## Appendix: Space-charge limit of a floating LaB₆ emissive probe in nitrogen

### Problem

A planar LaB₆ emitter floats in a nitrogen discharge. The ions are singly charged N₂⁺ of mass $M$ = 28.01 amu. The plasma electrons have $k_BT_e$ = 3 eV, and the ion density at the sheath edge is $n_0$ = 10¹⁰ cm⁻³. The heated probe reads a floating potential $V_f$ = 12 V against the grounded chamber. Its surface is given an assumed uniform work function $w$ = 2.7 eV.

Let $\Gamma_e$ be the flux of plasma electrons that strike the emitter, all of which are absorbed, and let $\Gamma_{em}$ be the flux of electrons that leave it. Their ratio is $\gamma=\Gamma_{em}/\Gamma_e$.

(a) Find the sheath drop as a function of $\gamma$.

(b) Find the ratio $\gamma_c$ at which the electric field at the emitter vanishes, and the drop there.

(c) Find the emitted current density and the emitter temperature at this limit.

(d) Find the plasma potential $V_p$ from the reading at the limit.

### Premises and conventions

The sheath is planar, steady and collisionless. The coordinate $x$ runs from the sheath edge to the emitter. The potential $\phi$ is zero at the edge and falls monotonically towards the emitter. The scaled quantities are

$$\chi=-\frac{e\phi}{k_BT_e},\qquad \Phi=\chi_{\rm wall},\qquad \mathcal E=\frac{Mv_0^2}{2k_BT_e},\qquad \mu=\frac{m}{M},$$

where $v_0$ is the ion speed at the edge and $m$ is the electron mass. The ions are monoenergetic. Emitted electrons leave the surface with zero speed. Plasma electrons have a Boltzmann density, and their flux to the wall is the one-way flux of a Maxwellian; the density is not corrected for electrons lost to the wall. The edge is quasineutral and has zero field on the sheath scale.

### Solution

**1. Densities.** Ion continuity and energy conservation give

$$\frac{n_i}{n_0}=\left(1+\frac{\chi}{\mathcal E}\right)^{-1/2}.$$

An emitted electron at $\chi$ has gained the energy $k_BT_e(\Phi-\chi)$. Its speed is therefore proportional to $(1-\chi/\Phi)^{1/2}$. If emitted electrons make up a fraction $s$ of the electron density at the edge, then

$$\frac{n_{em}}{n_0}=s\left(1-\frac{\chi}{\Phi}\right)^{-1/2},\qquad \frac{n_e}{n_0}=(1-s)\,e^{-\chi}.$$

**2. Flux balance.** The one-way Maxwellian flux at the wall is

$$\Gamma_e=(1-s)\,n_0\sqrt{\frac{k_BT_e}{2\pi m}}\;e^{-\Phi}.$$

At the edge the emitted electrons have speed $\sqrt{2\Phi k_BT_e/m}$, so that $\gamma\Gamma_e=s\,n_0\sqrt{2\Phi k_BT_e/m}$. Dividing by $(1-s)n_0$ and by this speed gives

$$r\equiv\frac{s}{1-s}=\frac{\gamma\,e^{-\Phi}}{\sqrt{4\pi\Phi}},\qquad s=\frac{r}{1+r}.$$

A floating emitter draws no net current, so $n_0v_0=(1-\gamma)\Gamma_e$. With $v_0=\sqrt{2\mathcal E k_BT_e/M}$ this becomes

$$1-\gamma=(1+r)\,e^{\Phi}\sqrt{4\pi\mathcal E\mu}. \tag{1}$$

**3. Poisson's equation.** With $\lambda_D^2=\varepsilon_0k_BT_e/(n_0e^2)$,

$$\lambda_D^2\frac{d^2\chi}{dx^2}=\frac{n_i-n_e-n_{em}}{n_0}.$$

Multiplication by $d\chi/dx$ and integration from the edge give $\tfrac12\lambda_D^2(d\chi/dx)^2=F(\chi)$, where

$$F(\chi)=2\mathcal E\left[\sqrt{1+\frac{\chi}{\mathcal E}}-1\right]-(1-s)\left(1-e^{-\chi}\right)-2s\Phi\left[1-\sqrt{1-\frac{\chi}{\Phi}}\right]. \tag{2}$$

**4. Ion energy at the edge.** Both $F(0)$ and $F'(0)$ vanish. A real field near the edge therefore requires

$$F''(0)=1-s-\frac{s}{2\Phi}-\frac{1}{2\mathcal E}\ge 0.$$

This is the Bohm criterion with emitted electrons included. The marginal case, equality, is adopted as a premise. Inserting $s=r/(1+r)$ yields

$$\mathcal E=\frac{1+r}{2-r/\Phi}. \tag{3}$$

**5. Sheath drop, part (a).** Taking the logarithm of (1) gives

$$\Phi=\ln\left[(1-\gamma)\sqrt{\frac{M}{2\pi m}}\right]-\ln\left[(1+r)\sqrt{2\mathcal E}\right]. \tag{4}$$

Because $r$ and $\mathcal E$ depend on $\Phi$, this is an implicit equation. The branch used below is the one that starts at $\gamma=0$, where $r=0$, $\mathcal E=1/2$ and the second logarithm vanishes. The first logarithm alone, called $\Phi_0$, is the drop without the space charge of the emitted electrons. For $\gamma>0$ equation (3) gives $2\mathcal E>1$, so $\Phi_0$ exceeds $\Phi$.

**6. Vanishing wall field, part (b).** Setting $F(\Phi)=0$ in (2) gives

$$2\mathcal E\left[\sqrt{1+\frac{\Phi}{\mathcal E}}-1\right]=\frac{1-e^{-\Phi}+2r\Phi}{1+r}. \tag{5}$$

Equations (1), (3) and (5) determine $\Phi_c$, $\mathcal E_c$ and $\gamma_c$. In the limit $\mu\to0$, equation (1) sends $\gamma_c$ to 1. Equation (5) with $\gamma=1$ in $r$ then has the root $\Phi$ = 1.03, and (1) becomes

$$\gamma_c\simeq 1-C\sqrt{\frac{m}{M}},\qquad C=(1+r)\,e^{\Phi}\sqrt{4\pi\mathcal E},$$

with $C$ = 8.3.

For N₂⁺, $\sqrt{m/M}$ = 0.00443. The limiting solution supplies a first value of $\gamma_c$, which is put back into $r$; then (5) is solved again for $\Phi$ and (1) for $\gamma$. Repetition until $\gamma$ changes by less than one part in a million gives

- $\gamma_c$ = 0.9640, or $1-\gamma_c$ = 0.0360;
- $\Phi_c$ = 1.01, a sheath drop of 3.03 V;
- $\mathcal E_c$ = 0.577, with an emitted fraction $s$ = 0.0897 of the electron density at the edge.

At this $\gamma_c$ the expression without emitted charge would give $\Phi_0$ = 1.18. The second logarithm in (4) accounts for the difference.

The drop $\Phi$ with the space charge of the emitted electrons lies below the drop $\Phi_0$ without it, and the gap widens as $\gamma$ approaches $\gamma_c$. Both are plotted against $\gamma$ up to this limit, with the ion mass fixed at $M$ = 28.01 amu.

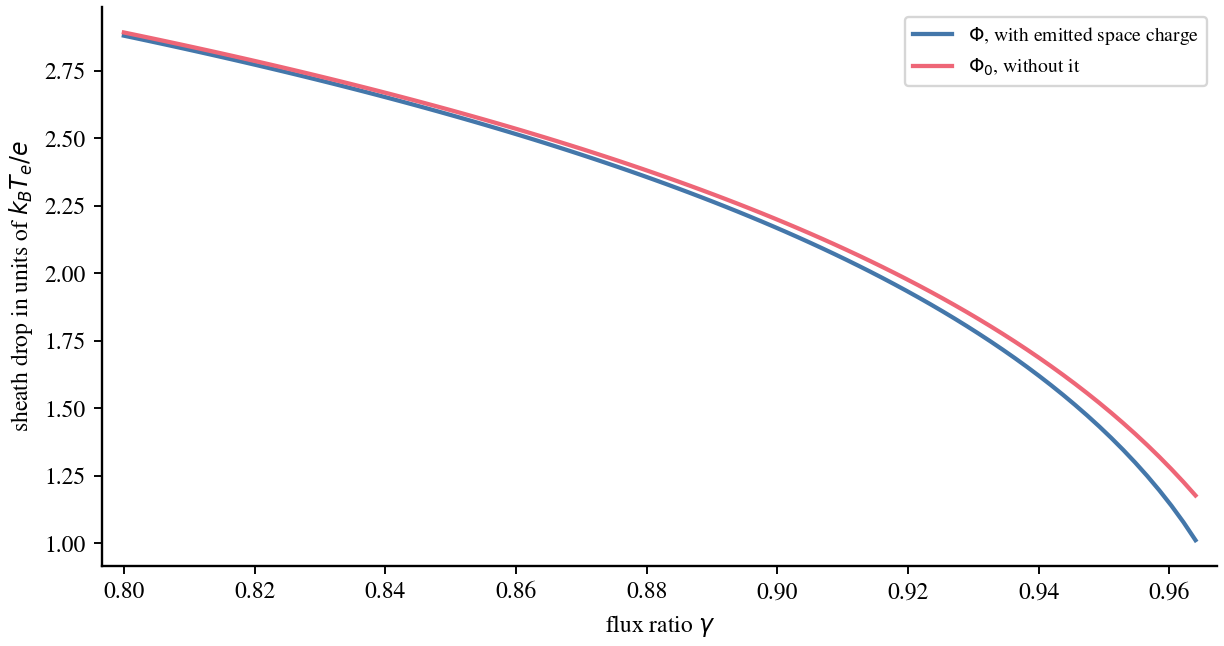

The interior of the sheath must also have a real field. Near the edge $F\simeq F'''(0)\chi^3/6$, and here $F'''(0)$ = 1.27, which is positive. At $\chi=\Phi_c/4$, $\Phi_c/2$ and $3\Phi_c/4$ equation (2) gives $F$ = 0.00226, 0.0123 and 0.0270, all positive.

**7. Approach to the limit.** The field at the emitter is

$$E_w=\frac{k_BT_e}{e\lambda_D}\sqrt{2F(\Phi)},$$

with $\lambda_D$ = 129 µm. The emitted current density is $j_{em}=en_0v_0\,\gamma/(1-\gamma)$. To refer the potentials to the plasma, let the ions start from rest at $V_p$ and reach the edge without collisions. They gain $\mathcal E k_BT_e$ on the way, so

$$V_p-V_f=(\mathcal E+\Phi)\frac{k_BT_e}{e}. \tag{6}$$

The results at fixed $n_0$ and $T_e$ are as follows.

| $\gamma$ | $\Phi$ | $\Phi_0$ | $E_w$ (V/mm) | $j_{em}$ (mA/cm²) | $V_p-V_f$ (V) |
|---|---|---|---|---|---|
| 0 | 4.50 | 4.50 | 35.7 | 0 | 15.0 |
| 0.5 | 3.81 | 3.81 | 32.1 | 0.516 | 12.9 |
| 0.9 | 2.17 | 2.20 | 19.9 | 4.69 | 8.04 |
| 0.9640 | 1.01 | 1.18 | 0 | 14.8 | 4.76 |

The wall field and the potential offset both fall from row to row. If the same branch is continued until $1-\gamma$ is one tenth smaller than $1-\gamma_c$, equation (2) gives $F(\Phi)$ = −0.0312. This is negative, so no real wall field belongs to that state.

For a larger thermionic supply, the closure is that the surplus returns to the surface while the wall field stays zero. The ratio $\gamma$ then counts the electrons that escape into the sheath. Equations (1), (3) and (5) are unchanged, and the solution found above continues to satisfy them: $\gamma$ stays at $\gamma_c$ and the drop stays at $\Phi_c$. This is the saturation of the emissive probe in the model.

**8. Emission and temperature, part (c).** The ion speed at the edge is

$$v_0=\sqrt{\frac{2\mathcal E_c k_BT_e}{M}},$$

which equals 3450 m/s. The ion current density $en_0v_0$ is 0.553 mA/cm². Multiplication by $\gamma_c/(1-\gamma_c)$ gives $j_{em}$ = 14.8 mA/cm². The absorbed plasma-electron current density is $j_{em}+en_0v_0$, or 15.4 mA/cm².

For the supply, take free electrons in thermal equilibrium in the emitter, with their Boltzmann tail above the barrier and unit transmission. Counting both spins, the outward flux integral over momentum is

$$j=\frac{2e}{h^3}\,e^{-w/k_BT}\int_{-\infty}^{\infty}\!dp_y\int_{-\infty}^{\infty}\!dp_z\int_0^\infty\!dp_x\,\frac{p_x}{m}\,e^{-p^2/2mk_BT}=A_RT^2e^{-w/k_BT},$$

$$A_R=\frac{4\pi emk_B^2}{h^3}.$$

The constant $A_R$ equals 120 A cm⁻² K⁻². No field correction to $w$ enters, because the wall field is zero at the limit. The thermal energy of the emitted electrons is set to zero in the sheath equations, so the temperature $T$ enters through the supply alone.

Put $y=w/(2k_BT)$. The emission law then becomes

$$y\,e^y=\frac{w}{2k_B}\sqrt{\frac{A_R}{j_{em}}}.$$

With the principal Lambert function $W_0$, the solution is

$$T=\frac{w}{2k_B}\left[W_0\!\left(\frac{w}{2k_B}\sqrt{\frac{A_R}{j_{em}}}\right)\right]^{-1}.$$

For the assumed work function, $T$ = 1339 K. This is the temperature at which the model emitter just supplies the limiting current.

**9. Plasma potential, part (d).** At the limit the sheath contributes 3.03 V and the ion acceleration ahead of it contributes 1.73 V. Equation (6) then gives

$$V_p=V_f+(\Phi_c+\mathcal E_c)\frac{k_BT_e}{e},$$

so $V_p$ = 16.8 V. Under the saturation closure of step 7, the same offset applies when the emitter is heated further at fixed $T_e$.

### Answer

The drop follows from (4) with (3). The wall field vanishes at $\gamma_c$ = 0.9640, where the emitter lies 1.01 $k_BT_e/e$ below the sheath edge. The limiting emission is 14.8 mA/cm², reached by the model emitter at 1339 K, and the plasma potential is 16.8 V.